Quadratic rate profile from tilt and speed mismatch

A rotating wafer averages a fixed pressure tilt to zero when the sliding speed is the same at all its points. If the platen and wafer rates differ, tilt and speed vary together around each turn, and their product leaves a rate profile quadratic in the radius. A model with four load pulses per wafer turn shows this in closed form.

Geometry and conventions

The platen turns at angular rate ω_p > 0 and the wafer at ω_w ≠ 0. Both rates are constant and counted positive in the same sense. The wafer centre lies at a fixed distance C > 0 from the platen axis. The coordinate x starts at the wafer centre and points along the platen radius, away from the platen axis. An element at radius r on a wafer of radius R has azimuth θ from this direction, so x = r cos θ. The pad covers the whole area swept by the wafer.

The pressure is fixed in space,

p = p₀(1 + a x/R), with |a| < 1,

so that positive a presses harder on the side away from the platen axis. Preston's law, with constant coefficient K, gives the removal rate K p v, where v is the sliding speed.

At the element, the pad velocity minus the wafer velocity has the components

v_x = −(ω_p − ω_w) r sin θ,
v_y = ω_p C + (ω_p − ω_w) r cos θ.

Define

d = (ω_p − ω_w)/(ω_p C), u = d r, U = d R, ρ = r/R.

Squaring and adding the components gives

v = ω_p C √(1 + 2u cos θ + u²).

The parameter u compares the speed variation across the wafer with the speed at its centre. All expansions below take |u| < 1.

The four-pulse model

Let the load act in four equal, very short pulses per wafer turn, a quarter turn apart. With T = 2π/|ω_w|, each pulse has the time-integrated pressure p₀(1 + a x/R)T/4. The pressure averaged over a turn at the wafer centre is then p₀. The two rotations continue throughout, so the speed formula applies at each pulse.

An element whose azimuth is φ at one pulse meets the four pulses at φ, φ + π/2, φ + π and φ + 3π/2, in an order set by the sense of rotation. Its removal rate, averaged over a turn, is K p₀ ω_p C f₄, where

f₄ = (1/4) Σ (1 + aρ cos θ) √(1 + 2u cos θ + u²),

and the sum runs over the four azimuths.

Take first the elements with φ = 0. Two pulses find them on the x axis, with relative pressures 1 + aρ and 1 − aρ and relative speeds 1 + u and 1 − u. The other two find them at x = 0, with relative pressure 1 and relative speed √(1 + u²). Hence

f₄(φ = 0) = (1/4)[(1 + aρ)(1 + u) + (1 − aρ)(1 − u) + 2√(1 + u²)]
= (1/2)[1 + aρu + √(1 + u²)].

The two pulses on the x axis supply the tilt term: if a and u have the same sign, the higher pressure coincides with the higher speed. The two pulses off the axis supply the term in u², because the transverse velocity there adds in quadrature. Expanding the root gives

f₄ = 1 + aρu/2 + u²/4 + terms of fourth order in r
= 1 + a d r²/(2R) + d² r²/4 + terms of fourth order in r.

For elements with φ = π/4 the same sum gives

f₄(φ = π/4) = (1/2)[(1 + aρ/√2)√(1 + √2 u + u²) + (1 − aρ/√2)√(1 − √2 u + u²)],

which has the same quadratic terms.

The general statement

Under a steady load, a whole wafer turn at constant rate averages uniformly over θ. Write this average as ⟨…⟩. To second order in u,

√(1 + 2u cos θ + u²) = 1 + u cos θ + (u²/2) sin² θ.

Multiplication by 1 + aρ cos θ requires four averages:

⟨cos θ⟩ = 0, ⟨cos² θ⟩ = 1/2, ⟨sin² θ⟩ = 1/2, ⟨cos θ sin² θ⟩ = 0.

The relative rate f under steady load is therefore

f = 1 + a d r²/(2R) + d² r²/4

to second order in u at fixed aρ. The full averaged removal rate is K p₀ ω_p C f.

Four pulses reproduce these averages for every φ. The functions involved contain the harmonics cos θ, cos 2θ and cos 3θ, through cos² θ = (1 + cos 2θ)/2 and cos θ sin² θ = (cos θ − cos 3θ)/4. Each of these harmonics sums to zero over four azimuths a quarter turn apart.

Four is also the smallest number of equal, equally spaced pulses that does this for every φ when a ≠ 0:

• One pulse leaves the linear term u cos φ.
• Two pulses leave (u²/2) sin² φ in place of u²/4.
• Three pulses leave the additional term −aρu² cos 3φ/8, because cos 3θ has the same value at all three azimuths.

The models differ at the next order. For four pulses, the terms of fourth order in r are

−aρu³(1 − cos 4φ)/16 + u⁴(1 − 5 cos 4φ)/64.

Averaging f₄ over φ restores the uniform average over θ. The corresponding terms for steady load are therefore

−aρu³/16 + u⁴/64.

Numbers for a silicon final polish

Consider a model silicon wafer with R = 150 mm and a small platen offset C = 100 mm. The platen makes 1 turn per second and the wafer 0.9 turns per second, in the same sense. The mean pressure is p₀ = 10 kPa. The tilt a = 0.1 and the Preston coefficient K = 10⁻¹³ Pa⁻¹ are assumed, so the removal depths belong to the model.

The offset is smaller than the wafer radius, which makes R/C larger than 1. The parameter at the edge is

U = (1 − ω_w/ω_p)R/C = 0.150.

It is below 1 because the two rates are close. The sliding speed at the wafer centre is 0.628 m/s. In 54 wafer turns, lasting 60 s, the centre loses 37.7 nm.

The table gives the excess of the local rate over the centre rate, in percent.

Radius | four pulses, φ = 0 | four pulses, φ = π/4 | steady load | quadratic formula
R/3 | 0.14579 | 0.14584 | 0.14582 | 0.14583
2R/3 | 0.58271 | 0.58343 | 0.58307 | 0.58333
R | 1.30937 | 1.31299 | 1.31118 | 1.31250

At the edge, all three averages agree with the quadratic excess to within one part in a hundred. The tilt term contributes 0.750 percent and the pure mismatch term 0.562 percent. Under steady load the edge loses 0.494 nm more than the centre.

Reversing the tilt reverses the first contribution and leaves the second unchanged. The edge excess for φ = 0 becomes −0.191 percent, so the edge then polishes more slowly than the centre.

Choosing the speeds for a given tilt

In the quadratic formula, the edge excess is

aU/2 + U²/4 = U(U + 2a)/4.

It vanishes for U = 0, where the two rates are equal, and for U = −2a, where the mismatch term cancels the tilt term. Between these two roots the edge is slow. The excess is lowest at U = −a, where it equals −a²/4.

Tilts of opposite sign make the edge slow on opposite sides of U = 0, whereas without tilt the edge is never slower than the centre. The curves show the edge excess from the quadratic formula against U, with a held at 0.1, 0 and −0.1.

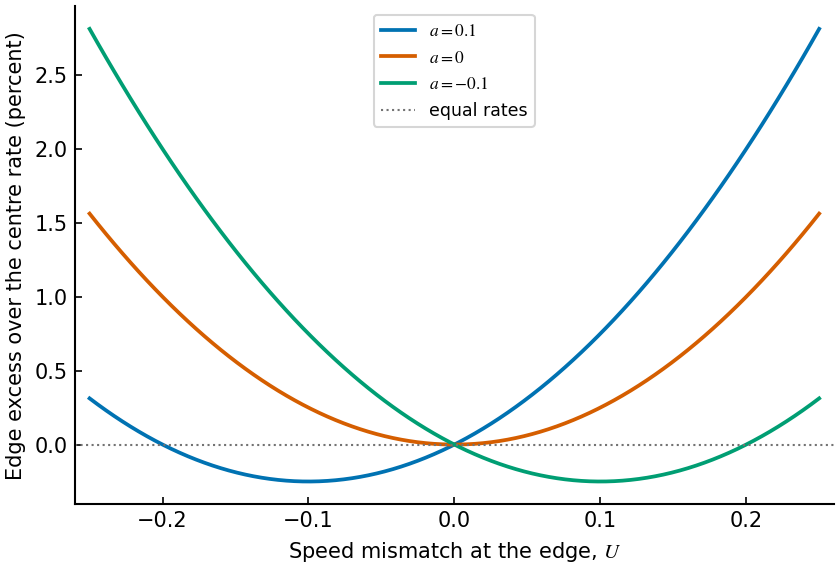

The four-pulse model gives the corresponding condition in closed form. For φ = 0, equal edge and centre rates require

√(1 + U²) = 1 − aU.

Squaring and removing the root U = 0 gives

U = −2a/(1 − a²).

This root satisfies the unsquared equation, since 1 − aU = (1 + a²)/(1 − a²) is positive. It meets the condition |U| < 1 when |a| < √2 − 1. To first order in a it agrees with the quadratic result U = −2a.

For the tilt assumed above, the model requires U = −0.202. From ω_w = ω_p(1 − UC/R), the wafer must make 1.1347 turns per second. The quadratic formula gives 1.1333 turns per second. In both cases the wafer turns faster than the platen: the pad then slides more slowly on the side where the pressure is higher.

For the elements with φ = 0 and a ≠ 0, equal rates at centre and edge still leave a small excess between them. Setting the derivative of f₄ with respect to ρ² to zero gives

ρ² = (2 − a²)/4, f₄ − 1 = a⁴/(4(1 − a²)).

For the assumed tilt, this maximum lies at r = 106 mm and amounts to 0.00253 percent of the centre rate.

Under steady load, the quadratic choice U = −2a gives u = −2aρ. The fourth-order terms then become

−aρu³/16 + u⁴/64 = a⁴ρ⁴/2 + a⁴ρ⁴/4 = 3a⁴ρ⁴/4.

Direct averaging at this setting gives an edge excess of 0.00755 percent, compared with 0.00750 percent from the fourth-order term. The speed choice thus removes the quadratic profile and leaves a profile of fourth order in the tilt.